# Appendix: Kramers suppression of electric driving at zero magnetic field

An electric perturbation that is even under time reversal acts on a Kramers doublet as a multiple of the identity. It has no matrix element between the two states of the doublet, and its two diagonal elements are equal. The Rabi frequency of a dot with one hole or one electron, taken to first order in the electric drive, therefore vanishes at $B=0$ and starts no earlier than linearly in $B$. Two derivations follow. The first works with matrix elements, the second with energy levels. Each ends with a model of a single hole in a planar Ge dot at 50 mT.

## Setting and conventions

**Time reversal.** The operator $\Theta$ is antiunitary, so $\langle\Theta a|\Theta b\rangle=\langle b|a\rangle$. For one particle of half-odd-integer angular momentum, $\Theta^2=-1$. An operator $X$ is called even if $\Theta X\Theta^{-1}=X$ and odd if $\Theta X\Theta^{-1}=-X$.

**Hamiltonian.** With a magnetic field of magnitude $B$ along a fixed direction $\mathbf n$ and a dimensionless drive parameter $\lambda$,

$$H(\lambda,B)=H_0+\lambda V+BM+B^2D .$$

Here $H_0$ contains confinement and spin-orbit coupling and is even. The operator $M$ is odd, and the diamagnetic term $D$ is even. The drive $V$ comes from a scalar gate potential $\phi(\mathbf r)$. This potential is a real function of position, and $\Theta$ leaves position unchanged, so $V$ is even. All operators are Hermitian and act on a finite set of dot states that $\Theta$ maps onto itself.

**Doublet.** The lowest level $E_0$ of $H_0$ is a twofold degenerate Kramers doublet, separated from the other levels by a gap. Its projector is $P_0$, and $P(\lambda,B)$ projects on the two lowest levels of $H(\lambda,B)$. Near $(0,0)$ the gap stays open and $P(\lambda,B)$ is analytic. The map

$$T=P\,P_0\,(P_0PP_0)^{-1/2}$$

obeys $T^\dagger T=P_0$. It carries the doublet at $(0,0)$ onto the two lowest levels at $(\lambda,B)$ and preserves scalar products.

**Rabi frequency.** The drive is $\lambda(t)=\cos\omega t$. At $B\neq0$ the two lowest eigenstates of $H(0,B)$ are $|-\rangle$ and $|+\rangle$, with $E_+>E_-$, and $W=\langle+|V|-\rangle$. At resonance, $\hbar\omega=E_+-E_-$, the rotating-wave equations are

$$i\hbar\dot c_+=\tfrac12Wc_-,\qquad i\hbar\dot c_-=\tfrac12W^*c_+ .$$

Starting from $|-\rangle$ they give $|c_+|^2=\sin^2(\Omega t/2)$ with

$$\hbar\Omega=|W| .$$

The frequency in cycles per second is $f_R=|W|/h$.

**Hole model.** The hole has angular momentum $J=3/2$, with $J_i$ in units of $\hbar$, and hole energies count upward. The states $m=\pm3/2$ have energy 0 and the states $m=\pm1/2$ have energy $\Delta$. The field is $\mathbf B=B(\sin\theta,0,\cos\theta)$, and the remaining terms are

$$M=2\kappa\mu_B(J_x\sin\theta+J_z\cos\theta),\qquad V=\frac{v}{\sqrt3}\,(J_x^2-J_y^2),\qquad D=0 .$$

The drive describes a gate that modulates the in-plane anisotropy of the dot. Since each $J_i$ is odd, $V$ is even and $M$ is odd. The parameters are assumed: $\kappa=$ 3, $\Delta=$ 50 meV and $v=$ 0.1 meV. The tilt is set to $\theta=\pi/4$. The numbers below belong to this model.

The nonzero elements of $V$ are

$$\langle\tfrac32|V|{-\tfrac12}\rangle=\langle\tfrac12|V|{-\tfrac32}\rangle=v$$

and their conjugates. Those of $J_x$ that link the two doublets are

$$\langle\tfrac32|J_x|\tfrac12\rangle=\langle{-\tfrac12}|J_x|{-\tfrac32}\rangle=\tfrac{\sqrt3}{2}$$

and their conjugates.

## Route 1: matrix elements and time reversal

### Zero field

Let $|\psi\rangle$ be a normalised state of the doublet and $|\tilde\psi\rangle=\Theta|\psi\rangle$. Because $H_0$ is even, $|\tilde\psi\rangle$ has the same energy. Setting $a=\psi$ and $b=\Theta\psi$ in the antiunitary rule gives

$$\langle\Theta\psi|\Theta^2\psi\rangle=\langle\Theta\psi|\psi\rangle .$$

The left side equals $-\langle\Theta\psi|\psi\rangle$, so the two states are orthogonal and span the doublet.

Now set $a=\psi$ and $b=V\Theta\psi$. The right side of the rule becomes

$$\langle V\Theta\psi|\psi\rangle=\langle\tilde\psi|V|\psi\rangle,$$

because $V$ is Hermitian. The left side becomes

$$\langle\Theta\psi|\Theta V\Theta\psi\rangle=\langle\Theta\psi|V\Theta^2\psi\rangle=-\langle\tilde\psi|V|\psi\rangle,$$

because $V$ is even. Hence

$$\langle\tilde\psi|V|\psi\rangle=0 .$$

For the diagonal elements set $a=\psi$ and $b=V\psi$:

$$\langle\tilde\psi|V|\tilde\psi\rangle=\langle\Theta\psi|\Theta V\psi\rangle=\langle V\psi|\psi\rangle=\langle\psi|V|\psi\rangle .$$

With $v_0$ for this common value,

$$P_0VP_0=v_0P_0 .$$

This form holds in every basis of the doublet. The sign of $\Theta^2$ carries the argument: for $\Theta^2=+1$ the off-diagonal relation reads $\langle\tilde\psi|V|\psi\rangle=\langle\tilde\psi|V|\psi\rangle$ and gives no constraint.

### First order in the field

Let $Q_0=1-P_0$ and define the reduced resolvent

$$R_0=Q_0\,(E_0-H_0)^{-1}Q_0 .$$

First-order perturbation theory for the projector at $\lambda=0$ gives

$$P(0,B)=P_0+B\,(R_0MP_0+P_0MR_0)+O(B^2).$$

Since $R_0P_0=0$, it follows that $P_0PP_0=P_0+O(B^2)$ and

$$T=P_0+B\,R_0MP_0+O(B^2).$$

The eigenstates at field $B$ are $|\pm\rangle=T|\chi_\pm\rangle$, where $|\chi_\pm\rangle$ is an orthonormal basis of the zero-field doublet that may depend on $B$. In this basis the drive is represented by

$$T^\dagger VT=v_0P_0+BK+O(B^2),$$

$$K=P_0\,(VR_0M+MR_0V)\,P_0 .$$

The term $v_0P_0$ has no off-diagonal element, whatever the basis $|\chi_\pm\rangle$. Therefore

$$W=B\,\langle\chi_+|K|\chi_-\rangle+O(B^2).$$

This is the stated onset. The operator $K$ is Hermitian. Since $V$ and $R_0$ are even and $M$ is odd, $K$ is odd, so the zero-field argument does not remove its off-diagonal element. If $M$ is replaced by an even perturbation, such as a static gate potential, $K$ becomes even and is again a multiple of $P_0$. A static electric perturbation thus does not lift the suppression at this order.

### The hole model

The intermediate states have $E_0-E_n=-\Delta$. Two paths lead from $m=-3/2$ to $m=3/2$. One applies $M$ first and passes through $m=-1/2$. The other applies $V$ first and passes through $m=1/2$. They contribute equally:

$$B\,\langle\tfrac32|K|{-\tfrac32}\rangle=-\frac{2}{\Delta}\;v\;2\kappa\mu_BB\sin\theta\;\frac{\sqrt3}{2}=-2\sqrt3\,\kappa\mu_BB\sin\theta\,\frac{v}{\Delta}.$$

For $\cos\theta>0$ the linear Zeeman term is diagonal in $m=\pm3/2$, so these are the states $|\chi_\pm\rangle$ in the limit $B\to0$. The Rabi frequency to linear order is

$$f_R=\frac{2\sqrt3\,\kappa\mu_BB\,|\sin\theta|}{h}\,\frac{v}{\Delta}.$$

At 50 mT it equals 10.3 MHz, and a full spin flip takes $1/(2f_R)=$ 48.6 ns. Diagonalising the $4\times4$ matrix $H(0,B)$ and evaluating $|W|/h$ with its two lowest eigenstates gives 10.3 MHz.

The linear coefficient can vanish. For $\theta=0$ the Hamiltonian conserves $m$, the two lowest states differ by 3 in $m$, and $V$ changes $m$ by 2. Then $W=0$ at every field for which $m=\pm3/2$ remain the two lowest states. This is why the general statement reads "no earlier than linearly".

The magnetic field $B$ is varied in the plot of the linear-order Rabi frequency $f_R$ for three tilts $\theta$, with $\kappa=$ 3, $\Delta=$ 50 meV and $v=$ 0.1 meV held fixed. Every line starts from zero at $B=0$, and its slope decreases as the field turns towards the $z$ axis.

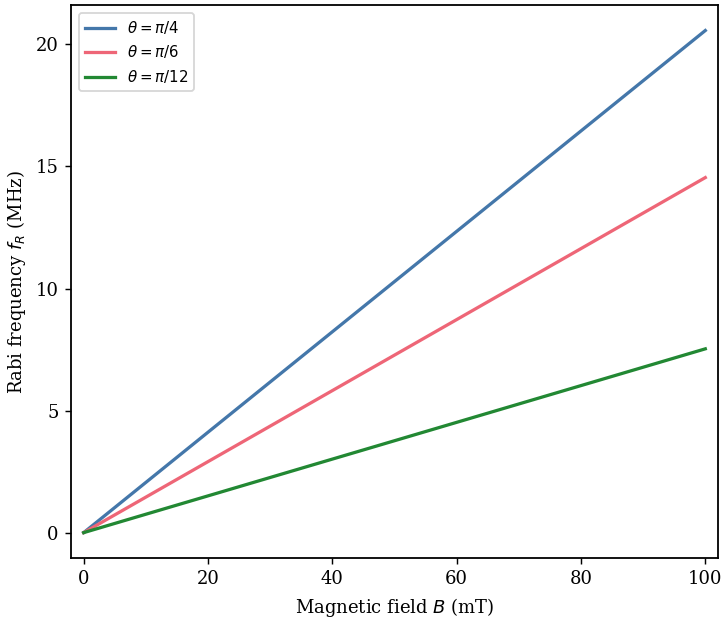

## Route 2: energy levels under a static drive

### The effective Hamiltonian

Hold $\lambda$ fixed. At $B=0$ the operator $H_0+\lambda V$ is even and acts on states with $\Theta^2=-1$. Kramers' theorem then states that each of its levels has even degeneracy. The two lowest levels, which stay separated from the rest near $\lambda=0$, must coincide at a common energy $e(\lambda)$.

Define the $2\times2$ Hermitian matrix $\eta(\lambda,B)=T^\dagger HT$ on the doublet space. Its eigenvalues are the two lowest energies of $H(\lambda,B)$. At $B=0$ they are equal, and a Hermitian matrix with equal eigenvalues is a multiple of the identity. Hence $\eta(\lambda,0)=e(\lambda)\,1$. The matrix is analytic in $\lambda$ and $B$, so the remainder contains a factor $B$:

$$\eta(\lambda,B)=e(\lambda)\,1+B\,k(\lambda,B),$$

with $k$ Hermitian and analytic.

Assume that $k(0,0)$ has two different eigenvalues, which means that the doublet has a nonzero linear Zeeman splitting. The eigenvalues $k_+>k_-$ and normalised eigenvectors of $k$ can then be chosen smooth in $(\lambda,B)$ near the origin. For $B>0$ these are also the eigenvectors of $\eta$. Applying $T$ to them gives eigenstates $|\pm\rangle$ of $H$ that are smooth down to $B=0$, with energies

$$E_\pm=e(\lambda)+B\,k_\pm(\lambda,B).$$

### Derivatives with respect to the drive

Differentiate $H|-\rangle=E_-|-\rangle$ with respect to $\lambda$:

$$V|-\rangle+H|\partial_\lambda-\rangle=(\partial_\lambda E_-)|-\rangle+E_-|\partial_\lambda-\rangle .$$

The scalar product with $\langle+|$ gives

$$W=\langle+|V|-\rangle=-(E_+-E_-)\,\langle+|\partial_\lambda-\rangle .$$

At $\lambda=0$ this becomes

$$W=-B\,(k_+-k_-)\,\langle+|\partial_\lambda-\rangle .$$

The last two factors stay finite as $B\to0$, so $W$ starts no earlier than linearly in $B$. The Rabi frequency is the Larmor frequency times the rate at which the static drive turns one eigenstate into the other.

The diagonal elements follow from the Hellmann–Feynman theorem:

$$\langle\pm|V|\pm\rangle=\partial_\lambda E_\pm=e'(0)+B\,\partial_\lambda k_\pm .$$

In the limit $B\to0$ the states $|\pm\rangle$ form a basis of the zero-field doublet. In that basis the off-diagonal element of $V$ is zero and both diagonal elements equal $e'(0)$. Hence $P_0VP_0=e'(0)P_0$, which is the zero-field statement and identifies $v_0=e'(0)$.

### The hole model

At $B=0$ the static Hamiltonian splits into two blocks, $\{\tfrac32,-\tfrac12\}$ and $\{-\tfrac32,\tfrac12\}$. Both are equal to

$$\begin{pmatrix}0&\lambda v\\ \lambda v&\Delta\end{pmatrix}.$$

The lower levels therefore coincide for every $\lambda$, at

$$e(\lambda)=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+\lambda^2v^2}.$$

With $\tan2\beta=2\lambda v/\Delta$ their states are

$$|\!\Uparrow\rangle=\cos\beta\,|\tfrac32\rangle-\sin\beta\,|{-\tfrac12}\rangle,$$

$$|\!\Downarrow\rangle=\cos\beta\,|{-\tfrac32}\rangle-\sin\beta\,|\tfrac12\rangle .$$

The angular momentum within this doublet has the elements

$$\langle\Uparrow\!|J_z|\!\Uparrow\rangle=-\langle\Downarrow\!|J_z|\!\Downarrow\rangle=\tfrac12+\cos2\beta,$$

$$\langle\Uparrow\!|J_x|\!\Downarrow\rangle=\sin^2\beta-\tfrac{\sqrt3}{2}\sin2\beta .$$

To first order in $B$ the Zeeman matrix is thus a combination of $\sigma_z$ and $\sigma_x$. Its eigenvectors are those of a spin whose axis is tilted from $z$ by an angle $\alpha$, with

$$\tan\alpha=\tan\theta\;\frac{\sin^2\beta-\frac{\sqrt3}{2}\sin2\beta}{\frac12+\cos2\beta}.$$

At $\lambda=0$, where $\partial_\lambda\beta=v/\Delta$, the derivative is

$$\partial_\lambda\alpha=-\frac{2}{\sqrt3}\,\frac v\Delta\tan\theta .$$

The eigenvectors in the basis $(\Uparrow,\Downarrow)$ are $|+\rangle=(\cos\frac\alpha2,\sin\frac\alpha2)$ and $|-\rangle=(-\sin\frac\alpha2,\cos\frac\alpha2)$. The basis states lie in different blocks, so $\langle\Uparrow\!|\partial_\lambda\!\Downarrow\rangle=0$. They are real and normalised, so $\langle\Uparrow\!|\partial_\lambda\!\Uparrow\rangle$ and $\langle\Downarrow\!|\partial_\lambda\!\Downarrow\rangle$ vanish too. Therefore $\langle+|\partial_\lambda-\rangle=-\frac12\partial_\lambda\alpha$.

The linear Zeeman splitting at $\lambda=0$ is $E_+-E_-=6\kappa\mu_BB\cos\theta$. Inserting both factors gives

$$W=\tfrac12\,(6\kappa\mu_BB\cos\theta)\,\partial_\lambda\alpha=-2\sqrt3\,\kappa\mu_BB\sin\theta\,\frac v\Delta,$$

in agreement with Route 1. At 50 mT the Larmor frequency is 8.91 GHz. The ratio

$$\frac{f_R}{f_L}=\frac{1}{\sqrt3}\,\frac v\Delta\tan\theta$$

equals 0.00115 and does not depend on $B$ at this order.

## What each route assumes

**Both routes** assume

- an even $H_0$ and an even $V$ on a state space with $\Theta^2=-1$;
- a doublet separated by a gap from all other levels;
- a finite set of dot states closed under $\Theta$;
- a purely electric drive, treated to first order in its amplitude and in the rotating-wave approximation.

**Route 1** applies the symmetry to $V$ itself.

- Its zero-field step uses neither the gap nor perturbation theory. The two matrix-element relations hold for any state $|\psi\rangle$ and its partner $\Theta|\psi\rangle$.
- Its finite-field step uses the gap, through $R_0$, and first-order perturbation theory in $B$.
- It needs no linear Zeeman splitting for the bound $|W|\le B\,\|K\|+O(B^2)$, because $v_0P_0$ is diagonal in every basis.

**Route 2** applies the symmetry to the spectrum.

- It uses Kramers' theorem for $H_0+\lambda V$ on an interval of $\lambda$ around zero, and it needs no transformation of individual matrix elements of $V$.
- It uses the gap already for the zero-field statement, so that the two lowest levels can be followed as $\lambda$ changes.
- It requires a nonzero linear Zeeman splitting, so that the eigenstates stay smooth as $B\to0$. In the hole model this excludes $\theta=\pi/2$, where $J_x$ has no element between $m=3/2$ and $m=-3/2$.